\section{The relaxation plateau of tunnelling systems, and a resonant loss wrongly added to it}

Tunnelling two-level systems take energy from a vibrating solid in two ways. The strain shifts their levels, so that the populations relax with a lag, and it drives resonant transitions between the levels. The first calculation below combines the two losses \emph{wrongly}. Its result is three times the correct one, and it violates the fluctuation--dissipation theorem.

\subsection*{Model and conventions}

An aluminium oxide coating on a cantilever is modelled as an amorphous solid containing independent tunnelling systems. The temperature is $T=3$~K, and the cantilever vibrates at $\omega/2\pi=100$~kHz, so that $\hbar\omega/k_BT=1.60 \times 10^{-6}$. The coating is under uniaxial stress, with strain $\epsilon(t)=\mathrm{Re}\,\epsilon_0e^{-i\omega t}$ and Young's modulus $Y=\rho v^2$, where $\rho$ is the density and $v$ the speed of extensional waves.

A system with asymmetry $\Delta$ and tunnel splitting $\Delta_0$ has the Hamiltonian
\begin{equation}
H=\tfrac12\left(\Delta\,\sigma_z+\Delta_0\,\sigma_x\right)+\gamma\epsilon\,\sigma_z ,
\label{eq:H}
\end{equation}
where the $\sigma_i$ are Pauli matrices in the basis of the two wells. The strain thus changes the asymmetry by $2\gamma\epsilon$. We take $\Delta\ge0$, absorbing its sign into that of $\gamma$, and give all systems the same $\gamma^2$. Define the level splitting $E=(\Delta^2+\Delta_0^2)^{1/2}$ and the ratio $u=\Delta_0^2/E^2$. In terms of the Pauli matrices of the energy basis, $s_z=\sqrt{1-u}\,\sigma_z+\sqrt u\,\sigma_x$ and $s_x=\sqrt u\,\sigma_z-\sqrt{1-u}\,\sigma_x$,
\begin{equation}
H=\tfrac12Es_z+\gamma\epsilon\left(\sqrt{1-u}\,s_z+\sqrt u\,s_x\right).
\label{eq:Hdiag}
\end{equation}
The strain term in $s_z$ shifts the levels, and the term in $s_x$ drives transitions.

The number of systems per unit volume is
\begin{equation}
dN=\frac{P_0}{\Delta_0}\,d\Delta\,d\Delta_0=\frac{P_0}{2u\sqrt{1-u}}\,dE\,du ,
\label{eq:dist}
\end{equation}
with constant $P_0$, over $0<E<\infty$ and $0<u<1$. The second form follows from the Jacobian $E/[2\sqrt{u(1-u)}]$ of $\Delta=E\sqrt{1-u}$, $\Delta_0=E\sqrt u$.

Each system is weakly coupled to a thermal bath through $\sigma_z$. The squared matrix element of $\sigma_z$ between the levels is $u$, so the golden rule gives a population relaxation rate
\begin{equation}
\frac1\tau=\frac{u}{\tau_m(E,T)} .
\label{eq:tau}
\end{equation}
Here $\tau_m$ is the shortest relaxation time at splitting $E$, that of a symmetric system. We assume that level widths are small compared with $E$, and treat the two strain terms of Eq.~\eqref{eq:Hdiag} as separate channels. The drive is weak enough for linear response about thermal equilibrium.

Define the susceptibility $\chi=\chi'+i\chi''$ of one system by $\delta\langle\gamma\sigma_z\rangle=-\chi\epsilon$. The system absorbs the mean power $\mathcal P=\tfrac12\omega\chi''\epsilon_0^2$, and the vibration stores the energy $\tfrac12Y\epsilon_0^2$ per unit volume. To first order in the dimensionless coupling $C$, the loss of the coating is therefore
\begin{equation}
Q^{-1}=\frac1Y\int\chi''\,dN ,\qquad C=\frac{P_0\gamma^2}{\rho v^2}.
\label{eq:Q}
\end{equation}
We seek it when $\hbar\omega\ll k_BT$ and when the fastest thermal systems follow the drive, that is, $\omega\tau_m\ll1$ for $E$ of order $k_BT$.

\subsection*{The wrong attempt}

\emph{One line of this subsection is false, and so is its final answer.}

Write $x=E/2k_BT$. In equilibrium $\langle s_z\rangle=-\tanh x$. The strain changes $E$ by $2\gamma\sqrt{1-u}\,\epsilon$, and hence changes the equilibrium value of $\langle s_z\rangle$ by $-\gamma\sqrt{1-u}\,\epsilon\,\mathrm{sech}^2x/k_BT$. Relaxation towards this moving value at the rate $1/\tau$ divides the response by $1-i\omega\tau$:
\begin{equation}
\chi_{\rm rel}=\frac{\gamma^2(1-u)}{k_BT}\,\frac{\mathrm{sech}^2x}{1-i\omega\tau}.
\label{eq:chirel}
\end{equation}
Inserting Eqs.~\eqref{eq:dist}, \eqref{eq:tau} and \eqref{eq:chirel} into Eq.~\eqref{eq:Q} gives
\begin{equation}
Q_{\rm rel}^{-1}=C\int_0^\infty\mathrm{sech}^2x\;J(\omega\tau_m)\,dx ,\qquad
J(a)=\int_0^1\frac{a\sqrt{1-u}}{u^2+a^2}\,du .
\label{eq:Qrel}
\end{equation}
For $a\ll1$ the integrand of $J$ is concentrated at $u$ of order $a$, where the square root tends to one, so $J\to\pi/2$. The integral of $\mathrm{sech}^2x$ is one, and $Q_{\rm rel}^{-1}=\pi C/2$.

For the resonant channel, the perturbation $\gamma\sqrt u\,\epsilon_0\cos(\omega t)\,s_x$ induces transitions at the golden-rule rate
\begin{equation}
W=\frac{\pi}{2\hbar}\,\gamma^2u\,\epsilon_0^2\,\delta(E-\hbar\omega).
\label{eq:W}
\end{equation}
Each transition takes one quantum from the vibration, the argument runs, so
\begin{equation}
\mathcal P=\hbar\omega W ,\qquad\text{that is,}\qquad
\chi''_{\rm res}=\pi\gamma^2u\,\delta(E-\hbar\omega).
\label{eq:bad}
\end{equation}
The distribution \eqref{eq:dist} gives the weight
\begin{equation}
\int_0^1\frac{u\,du}{2u\sqrt{1-u}}=1 ,
\label{eq:weight}
\end{equation}
so that $Q_{\rm res}^{-1}=\pi C$. Adding the two channels yields
\begin{equation}
Q^{-1}=\frac{\pi C}{2}+\pi C=\frac{3\pi C}{2}\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}

\subsection*{The symptom}

Equation~\eqref{eq:wrong} is dimensionless, positive, and independent of frequency and temperature, so its form does not betray it. The warning is that the resonant absorption of a \emph{single} system, Eq.~\eqref{eq:bad}, contains no temperature. As $T\to\infty$ at fixed $E$, the density matrix becomes half the unit matrix, which commutes with every Hamiltonian. The drive cannot change this state and does no net work on it over a cycle. Yet Eq.~\eqref{eq:bad} has the system absorbing as strongly as at $T=0$.

The fluctuation--dissipation theorem makes the contradiction quantitative. For an observable $X$ in thermal equilibrium, with susceptibility $\chi_X$, it states
\begin{equation}
\langle X^2\rangle-\langle X\rangle^2=\frac{\hbar}{\pi}\int_0^\infty\coth\!\left(\frac{\hbar\omega}{2k_BT}\right)\chi_X''(\omega)\,d\omega .
\label{eq:fdt}
\end{equation}
The resonant channel has $X=\gamma\sqrt u\,s_x$. Its thermal mean vanishes and $s_x^2=1$, so the left side is $\gamma^2u$ at every temperature. With Eq.~\eqref{eq:bad} the right side is $\gamma^2u\coth x$. The attempt therefore implies
\begin{equation}
\langle s_x^2\rangle=\coth\frac{E}{2k_BT}>1 ,
\label{eq:absurd}
\end{equation}
for an operator whose eigenvalues are $\pm1$. For the systems resonant with our cantilever, $E=\hbar\omega$, it claims $\langle s_x^2\rangle=1.25 \times 10^{6}$.

The relaxation channel passes the same test. For $\hbar/\tau\ll k_BT$ we use the classical form of Eq.~\eqref{eq:fdt}, with the hyperbolic cotangent replaced by $2k_BT/\hbar\omega$. Equation~\eqref{eq:chirel} then gives $\gamma^2(1-u)\,\mathrm{sech}^2x$. This equals the variance of $\gamma\sqrt{1-u}\,s_z$, because $1-\tanh^2x=\mathrm{sech}^2x$. The fault lies in the resonant channel.

\subsection*{The faulty line}

The faulty line is Eq.~\eqref{eq:bad}. The rate $W$ of Eq.~\eqref{eq:W} is correct, but it is the rate of upward transitions \emph{given that the system is in its lower level}. A system in the upper level is driven downward at the same rate, since $s_x$ is Hermitian, and each such transition returns a quantum to the vibration. Writing $\mathcal P=\hbar\omega W$ amounts to placing every system in its lower level, which is the limit $\hbar\omega\gg k_BT$.

The attempt has thus added a relaxation loss derived for $\hbar\omega\ll k_BT$ to a resonant loss that holds in the opposite limit. The relaxation integral \eqref{eq:Qrel} draws on splittings of order $k_BT$, whereas resonance selects $E=\hbar\omega$. In our cantilever the two levels of a resonant system are almost equally occupied, and stimulated emission almost cancels absorption.

\subsection*{The mended derivation}

The thermal populations of the lower and upper levels are $p_g=e^{x}/(2\cosh x)$ and $p_e=e^{-x}/(2\cosh x)$, with difference $\tanh x$. The net power is $\mathcal P=\hbar\omega W(p_g-p_e)$, so Eq.~\eqref{eq:bad} is replaced by
\begin{equation}
\chi''_{\rm res}=\pi\gamma^2u\,\tanh\!\left(\frac{E}{2k_BT}\right)\delta(E-\hbar\omega).
\label{eq:good}
\end{equation}
The hyperbolic tangent cancels the cotangent in Eq.~\eqref{eq:fdt} and restores $\langle s_x^2\rangle=1$. It also makes the absorption vanish as $T\to\infty$. With the weight \eqref{eq:weight},
\begin{equation}
Q_{\rm res}^{-1}=\pi C\tanh\frac{\hbar\omega}{2k_BT}\le\frac{\pi C}{2}\,\frac{\hbar\omega}{k_BT}.
\label{eq:Qres}
\end{equation}

Thermodynamics checks both channels at once. The free energy of one system is $F=-k_BT\ln[2\cosh(E_\epsilon/2k_BT)]$, with $E_\epsilon^2=(\Delta+2\gamma\epsilon)^2+\Delta_0^2$. Its static susceptibility is
\begin{equation}
-\left.\frac{\partial^2F}{\partial\epsilon^2}\right|_{\epsilon=0}
=\frac{\gamma^2(1-u)}{k_BT}\,\mathrm{sech}^2x+\frac{2\gamma^2u}{E}\tanh x .
\label{eq:static}
\end{equation}
The first term is Eq.~\eqref{eq:chirel} at $\omega=0$. The second is the Kramers--Kronig integral $(2/\pi)\int_0^\infty\chi''_{\rm res}\,d\omega/\omega$ of Eq.~\eqref{eq:good}. Equation~\eqref{eq:bad} would give this term without its factor $\tanh x$.

The relaxation loss \eqref{eq:Qrel} stands, and we now evaluate it at finite $\omega\tau_m$. Write $a/(u^2+a^2)=\mathrm{Im}\,(u-ia)^{-1}$ and substitute $u=1-w^2$. With $b^2=1-ia$,
\begin{equation}
J(a)=\mathrm{Im}\int_0^1\frac{2w^2\,dw}{b^2-w^2}=\mathrm{Im}\left[b\ln\frac{b+1}{b-1}\right].
\end{equation}
Setting $b=\sqrt{1+q^2}-iq$ turns the logarithm into $\mathrm{arsinh}(1/q)+i\arctan(1/q)$, so that
\begin{equation}
J(a)=\sqrt{1+q^2}\,\arctan\frac1q-q\,\mathrm{arsinh}\frac1q ,\qquad
q=\frac{a}{\sqrt{2\left(1+\sqrt{1+a^2}\right)}} .
\label{eq:J}
\end{equation}
This tends to $\pi/2$ as $a\to0$. Replacing $\sqrt{1-u}$ by one in the defining integral shows that $0<J(a)<\arctan(1/a)<\pi/2$. The total loss is
\begin{equation}
Q^{-1}=\frac{\pi C}{2}\left[R+2\tanh\frac{\hbar\omega}{2k_BT}\right],\qquad
R=\frac2\pi\int_0^\infty\mathrm{sech}^2x\;J(\omega\tau_m)\,dx ,
\label{eq:total}
\end{equation}
with $0<R<1$. Hence $Q^{-1}<(\pi C/2)(1+\hbar\omega/k_BT)$ for any function $\tau_m(E,T)$: no choice of bath can produce Eq.~\eqref{eq:wrong} when $\hbar\omega\ll k_BT$.

Since $J$ is bounded, dominated convergence gives $R\to1$ when $\omega\tau_m\to0$ at each fixed $x$. For independent systems with the distribution \eqref{eq:dist}, weakly coupled to the bath and driven linearly, the result is the plateau
\begin{equation}
\boxed{\,Q^{-1}=\frac{\pi C}{2}=\frac{\pi P_0\gamma^2}{2\rho v^2}\,}\qquad
\left(\omega\tau_m\ll1\ \text{at}\ E\sim k_BT,\quad\hbar\omega\ll k_BT\right).
\label{eq:plateau}
\end{equation}

The distribution explains why frequency, temperature and mechanism drop out. At small $u$ it is proportional to $du/u$, and hence uniform in $\ln\tau$. The Debye factor $\omega\tau/(1+\omega^2\tau^2)$ has area $\pi/2$ on that axis, and changing $\omega$ or $\tau_m$ slides it along a constant density. The number of thermally active systems in each interval of $\ln\tau$ grows as $T$, which cancels the factor $1/T$ in Eq.~\eqref{eq:chirel}.

\subsection*{Size of the error for the coated cantilever}

For the coating we assume the model parameters $P_0=1.0 \times 10^{45}$~J$^{-1}$m$^{-3}$, $|\gamma|=1$~eV, $\rho=3000$~kg/m$^3$ and $v=6000$~m/s. All the numbers that follow belong to this model. Its modulus is $Y=108$~GPa, and $C=2.38 \times 10^{-4}$. The plateau loss is $\pi C/2=3.73 \times 10^{-4}$, whereas Eq.~\eqref{eq:wrong} gives $0.00112$. The resonant loss, entered in the attempt as $\pi C=7.47 \times 10^{-4}$, is in fact $5.97 \times 10^{-10}$. With $R=1$ the ratio of the wrong total to the mended one is
\begin{equation}
\frac{3}{1+2\tanh(\hbar\omega/2k_BT)}=2.999995.
\end{equation}
The resonant term reaches $\pi C/2$ when the hyperbolic tangent equals $1/2$, or $\hbar\omega=k_BT\ln3$. At $3$~K this requires a frequency of $68.7$~GHz.

The wrong resonant loss $\pi C$ and the mended one, Eq.~\eqref{eq:Qres}, are compared in the figure as functions of frequency at $T=3$~K, in units of the plateau loss $\pi C/2$. The attempt gives twice the plateau at every frequency, whereas the mended loss rises in proportion to $\omega$ and levels off at that value only for $\hbar\omega\gg k_BT$. At the cantilever's $100$~kHz the two differ by a factor of $1.25 \times 10^{6}$.

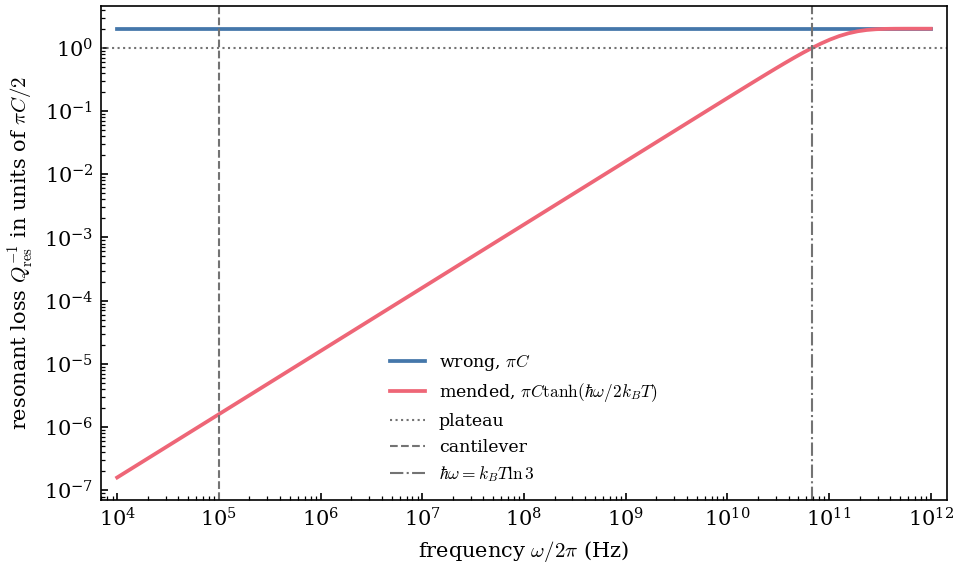

To obtain the quality factor of the cantilever, treat it as an Euler--Bernoulli beam with a lossless core and a lossless support. The core has thickness $d_s=1000$~nm and an assumed modulus $Y_s=170$~GPa. Both faces carry a coating of thickness $d_c=20$~nm along the whole length. The bending strain is proportional to the distance $z$ from the midplane, so each layer stores energy in proportion to its modulus times $\int z^2dz$. The coating holds the fraction
\begin{equation}
\eta=\frac{Y\left[(d_s+2d_c)^3-d_s^3\right]}{Y_sd_s^3+Y\left[(d_s+2d_c)^3-d_s^3\right]}=0.0735,
\end{equation}
and $Q_{\rm beam}^{-1}=\eta\,Q^{-1}$. The plateau gives $Q_{\rm beam}=3.64 \times 10^{4}$, and the wrong attempt gives $1.21 \times 10^{4}$. Conversely, a value of $C$ inferred from a plateau loss through Eq.~\eqref{eq:wrong} is one third of the true value.

To compare this error with the departure of $R$ from one, assume the relaxation law
\begin{equation}
\frac1{\tau_m}=\Gamma_0\left(\frac{E}{2k_BT_0}\right)^{n}\coth\frac{E}{2k_BT},
\label{eq:law}
\end{equation}
with reference temperature $T_0=3$~K and an assumed rate $\Gamma_0=1.0 \times 10^{9}$~s$^{-1}$. The exponents $n=2$ and $n=3$ represent two different baths. At the operating point both give $\omega\tau_m=4.8 \times 10^{-4}$ for $E=2k_BT$, which meets the plateau condition. For the resonant systems the relative width $\hbar/E\tau_m$ is $0.0013$ for $n=2$ and $1.0 \times 10^{-9}$ for $n=3$, so their lines are narrow, as Eq.~\eqref{eq:W} requires.

The table lists $R_n$, computed from Eqs.~\eqref{eq:J}, \eqref{eq:total} and \eqref{eq:law}, and the resonant term $r=2\tanh(\hbar\omega/2k_BT)$, both in units of the plateau loss. The last column is the factor by which the slip inflates the loss for $n=3$ when the same $R_3$ is used in the wrong and the mended totals.

\begin{center}
\begin{tabular}{cccccc}
\hline
$\omega/2\pi$ (kHz) & $T$ (K) & $R_2$ & $R_3$ & $r$ & $(R_3+2)/(R_3+r)$\\
\hline
$10$ & $3$ & $0.999$ & $0.983$ & $1.6 \times 10^{-7}$ & $3.03$\\
$100$ & $3$ & $0.991$ & $0.948$ & $1.6 \times 10^{-6}$ & $3.11$\\
$1000$ & $3$ & $0.950$ & $0.852$ & $1.6 \times 10^{-5}$ & $3.35$\\
$100$ & $1.5$ & $0.975$ & $0.866$ & $3.2 \times 10^{-6}$ & $3.31$\\
$100$ & $6$ & $0.997$ & $0.981$ & $8.0 \times 10^{-7}$ & $3.04$\\
\hline
\end{tabular}
\end{center}

In every row of the table and for both baths, the relaxation loss stays within a fifth of the plateau value. At $100$~kHz and $3$~K it lies below that value by $0.88$\% for $n=2$ and by $5.2$\% for $n=3$, the latter giving $Q_{\rm beam}=3.84 \times 10^{4}$. The spurious resonant term adds twice the plateau value, and in every row it makes the loss more than three times too large.